# Breakdown of a spherical junction, and a p+ dot from a JBS layout

I want the breakdown voltage of a junction curved in two directions, as a fraction of the voltage a plane junction would hold on the same drift layer. The case in mind is a small p+ dot made with the p+ implant of a 4H-SiC junction-barrier Schottky (JBS) diode.

## Premises and conventions

1. The p+ region is an undepleted equipotential. Around it lies n-type material with uniform donor density $N$ and permittivity $\varepsilon$, fully depleted out to a sharp edge and neutral beyond. The n-layer is thick enough for the depletion region to end inside it.
2. Both carriers have the same ionization coefficient, set by the local field: $\alpha = A E^7$. Thermal generation and recombination in the depletion region are left out.
3. $E$ is the magnitude of the field, which points from the n side towards the p+ region. A breakdown voltage $BV$ here is the total potential drop across the depletion region, built-in part included.
4. The junction is a sphere of radius $r_j$, or a hemisphere under a flat surface that no field lines cross. A radial field runs parallel to that surface, so the hemisphere has the same $E(r)$ as the full sphere.

I abbreviate $g = qN/\varepsilon$.

## Breakdown condition

Let $I_n(r)$ and $I_p(r)$ be the magnitudes of the electron and hole currents through the surface of radius $r$. Their sum $I$ does not depend on $r$ in steady state. Electrons drift outwards, and pair creation in a shell $dr$ adds
$$dI_n = \alpha\,(I_n+I_p)\,dr = \alpha I\,dr .$$
Let an electron current $I_0$ enter at $r_j$ and no hole current enter at the outer edge $r_d$. Then $I_n(r_j)=I_0$ and $I_n(r_d)=I$, so
$$I - I_0 = I\int_{r_j}^{r_d}\alpha\,dr \quad\Rightarrow\quad I=\frac{I_0}{1-\int\alpha\,dr}.$$
The current diverges when $\int\alpha\,dr = 1$. Since I used currents and not current densities, the condition is the same for plane, cylinder and sphere.

## Plane reference

With depletion width $W$ at breakdown, $E(x)=g(W-x)$. The condition reads
$$A g^7\int_0^{W}(W-x)^7dx=\frac{A g^7W^8}{8}=1 .$$
The peak field is $E_{pp}=gW$, hence
$$A E_{pp}^7 W = 8,\qquad BV_{pp}=\frac{gW^2}{2}.$$
From here on, $W$ is this plane-junction width and $h=r_j/W$.

## Field around the sphere

Gauss's law for the inward field is $d(r^2E)/dr=-g r^2$. With $E(r_d)=0$,
$$E(r)=\frac{g\,(r_d^3-r^3)}{3r^2}.$$
Writing $E_m=E(r_j)$ for the peak field, I can put this as
$$E(r)=\frac{E_m r_j^2}{r^2}-\frac{g\,(r^3-r_j^3)}{3r^2}. \tag{1}$$
The second term vanishes at the junction, where the field peaks. So for the ionization integral I take $E\simeq K/r^2$ with $K=E_m r_j^2$, and extend the upper limit to infinity.

## Critical field

$$\int_{r_j}^{\infty}A\,\frac{E_m^7r_j^{14}}{r^{14}}\,dr=\frac{A E_m^7 r_j}{13}=1 .$$
Calling the solution $E_{sph}$ and dividing $A E_{sph}^7r_j=13$ by $A E_{pp}^7W=8$,
$$\boxed{\frac{E_{sph}}{E_{pp}}=\left(\frac{13}{8h}\right)^{1/7}=a\,h^{-1/7}},\qquad a=\left(\frac{13}{8}\right)^{1/7}.$$

## Breakdown voltage

For the voltage I go back to the full field, because the potential collects contributions from the whole depletion region:
$$V=\int_{r_j}^{r_d}E\,dr=\frac g3\left(\frac{r_d^3}{r_j}+\frac{r_j^2}{2}-\frac{3r_d^2}{2}\right).$$
Let $\rho=r_d/W$ and $e=E_m/E_{pp}$. The peak field fixes the edge: $gr_d^3=gr_j^3+3E_mr_j^2$, and with $E_{pp}=gW$ this becomes
$$\rho^3=h^3+3e h^2 .$$
Dividing $V$ by $gW^2/2$,
$$\frac{V}{BV_{pp}}=\frac23\left(h^2+3eh+\frac{h^2}{2}-\frac{3\rho^2}{2}\right)=h^2+2eh-\rho^2. \tag{2}$$
Now I insert $e=a h^{-1/7}$:
$$\boxed{\frac{BV_{sph}}{BV_{pp}}=h^2+2a\,h^{6/7}-\left(h^3+3a\,h^{13/7}\right)^{2/3}}$$
The coefficients are $2a$ = 2.14 and $3a$ = 3.22. Rounding $3a$ down to 3 makes the subtracted term smaller and so raises the predicted voltage.

## Which way does the approximation err?

By (1), $E\le K/r^2$ everywhere outside the junction. The approximate integral is therefore too large, both through its integrand and through its infinite upper limit. At $e_0=ah^{-1/7}$ the integral with the full field is
$$S_0=8\int_h^{\rho_0}\left[\frac{e_0h^2-(s^3-h^3)/3}{s^2}\right]^7ds<1,$$
where $s=r/W$, $\rho_0$ is the edge belonging to $e_0$, and the prefactor is $AE_{pp}^7W=8$. The junction has not yet reached breakdown.

An upper bound comes from the same number. I raise the peak field to $e_1=\lambda e_0$ with $\lambda=S_0^{-1/7}>1$. The subtracted space-charge term is not multiplied by $\lambda$, so the new field is at least $\lambda$ times the old one at each $s$ up to $\rho_0$. The new integral is then at least $\lambda^7S_0=1$. The breakdown field of the full model lies between $e_0$ and $e_1$.

The voltage follows the peak field, since (2) gives
$$\frac{\partial}{\partial e}\left(\frac{V}{BV_{pp}}\right)=2h\left(1-\frac h\rho\right)>0 .$$
So the boxed voltage is a lower bound within the premises, and (2) evaluated at $e_1$ is an upper bound.

## Comparison with a cylindrical junction

For a junction curved in one direction, the field is $E=g(r_d^2-r^2)/(2r)$, and near the junction $E\simeq E_mr_j/r$. The same steps give $AE_{cyl}^7r_j=6$, so $E_{cyl}/E_{pp}=c\,h^{-1/7}$ with $c=(3/4)^{1/7}$. Integrating the full field and using $\rho^2=h^2+2ch^{6/7}$,
$$\frac{BV_{cyl}}{BV_{pp}}=\frac12\left(h^2+2c\,h^{6/7}\right)\ln\left(1+2c\,h^{-8/7}\right)-c\,h^{6/7}.$$

To order the two results at small $h$, I bound each one. In the spherical formula $\rho>h$, so its value is below $2a h^{6/7}$. In the cylindrical formula I drop the positive term with $h^2$, so its value is above $c h^{6/7}[\ln(1+2ch^{-8/7})-1]$. The sphere is therefore lower whenever
$$\ln\left(1+2c\,h^{-8/7}\right)>1+\frac{2a}{c}
\quad\Longleftrightarrow\quad
h<h_*=\left[\frac{2c}{e^{\,1+2a/c}-1}\right]^{7/8},$$
where $e$ in the last expression is the base of natural logarithms. This gives $h_*$ = 0.108. It is a sufficient condition.

The sphere holds a smaller fraction of the plane-junction voltage than a cylinder of the same radius at every $h$ plotted, on both sides of $h_*$. The curves are the two closed formulas, in which $h$ is the only parameter.

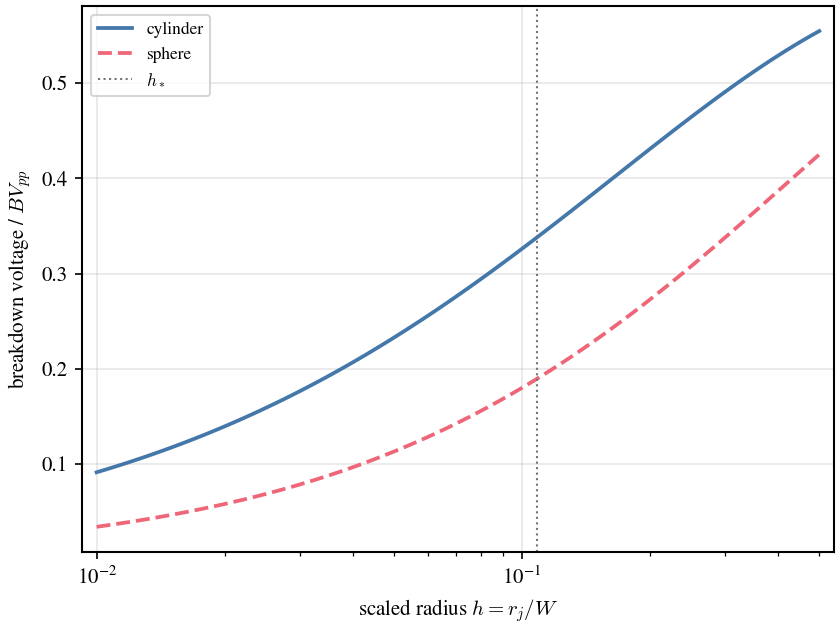

At large $h$ the formulas must not be used. Put $t=ah^{-8/7}$, which tends to zero. The spherical ratio is $h^2[1+2t-(1+3t)^{2/3}]$, and the bracket tends to $t^2$, so the ratio behaves as $a^2h^{-2/7}$. The cylindrical one behaves as $c^2h^{-2/7}$ in the same way. Both go to zero, whereas a junction of infinite radius is plane and must give 1. Since $a>c$, even the order of the two is reversed there.

## Illustration: an isolated p+ dot

I model the dot as a hemisphere with its own contact, connected to the anode. The Schottky metal is kept far enough away that its depletion region does not meet that of the dot. This matters for premise 4: metal on the n-type surface right beside the dot would be an equipotential, and a radial field along that surface would contradict it.

All parameters are assumed, so the results belong to this model layer:

- donor density $N$ = 10¹⁶ cm⁻³
- relative permittivity 10
- ionization constant $A$ = 4 × 10⁻⁴² cm⁶ V⁻⁷
- dot radius $r_j$ = 1 µm
- n-layer thicker than the plane width $W$ found below

**Plane reference.** From $W=(8/(Ag^7))^{1/8}$ I get $W$ = 15.4 µm, $E_{pp}$ = 2.78 × 10⁶ V/cm and $BV_{pp}$ = 2140 V.

**Dot.** The scaled radius is $h$ = 0.0650, which is below $h_*$. Then:

| quantity | value |
|---|---|
| $E_{sph}/E_{pp}$ | 1.58 |
| $E_{sph}$ | 4.41 × 10⁶ V/cm |
| depletion edge $r_d$ | 4.20 µm |
| $BV_{sph}/BV_{pp}$ | 0.136 |
| $BV_{sph}$ | 291 V |
| $BV_{cyl}/BV_{pp}$, same radius | 0.266 |

With $3a$ rounded to 3, the spherical ratio would come out as 0.139.

**Check on the approximation.** The full-field integral at the estimated critical field is $S_0$ = 0.972. The two bounds put the breakdown voltage of the full model between 290.5 V and 291.9 V. The upper bound is still below the cylindrical estimate. That estimate is itself a lower bound, because $E\le E_mr_j/r$ around a cylinder. So for this radius the dot breaks down before a long p+ stripe edge with the same curvature, in the full model as well as in the closed formulas.

The dot withstands a higher peak field than the plane junction, but that field falls off as $1/r^2$ close to the junction, and the dot holds 13.6 % of the plane-junction voltage.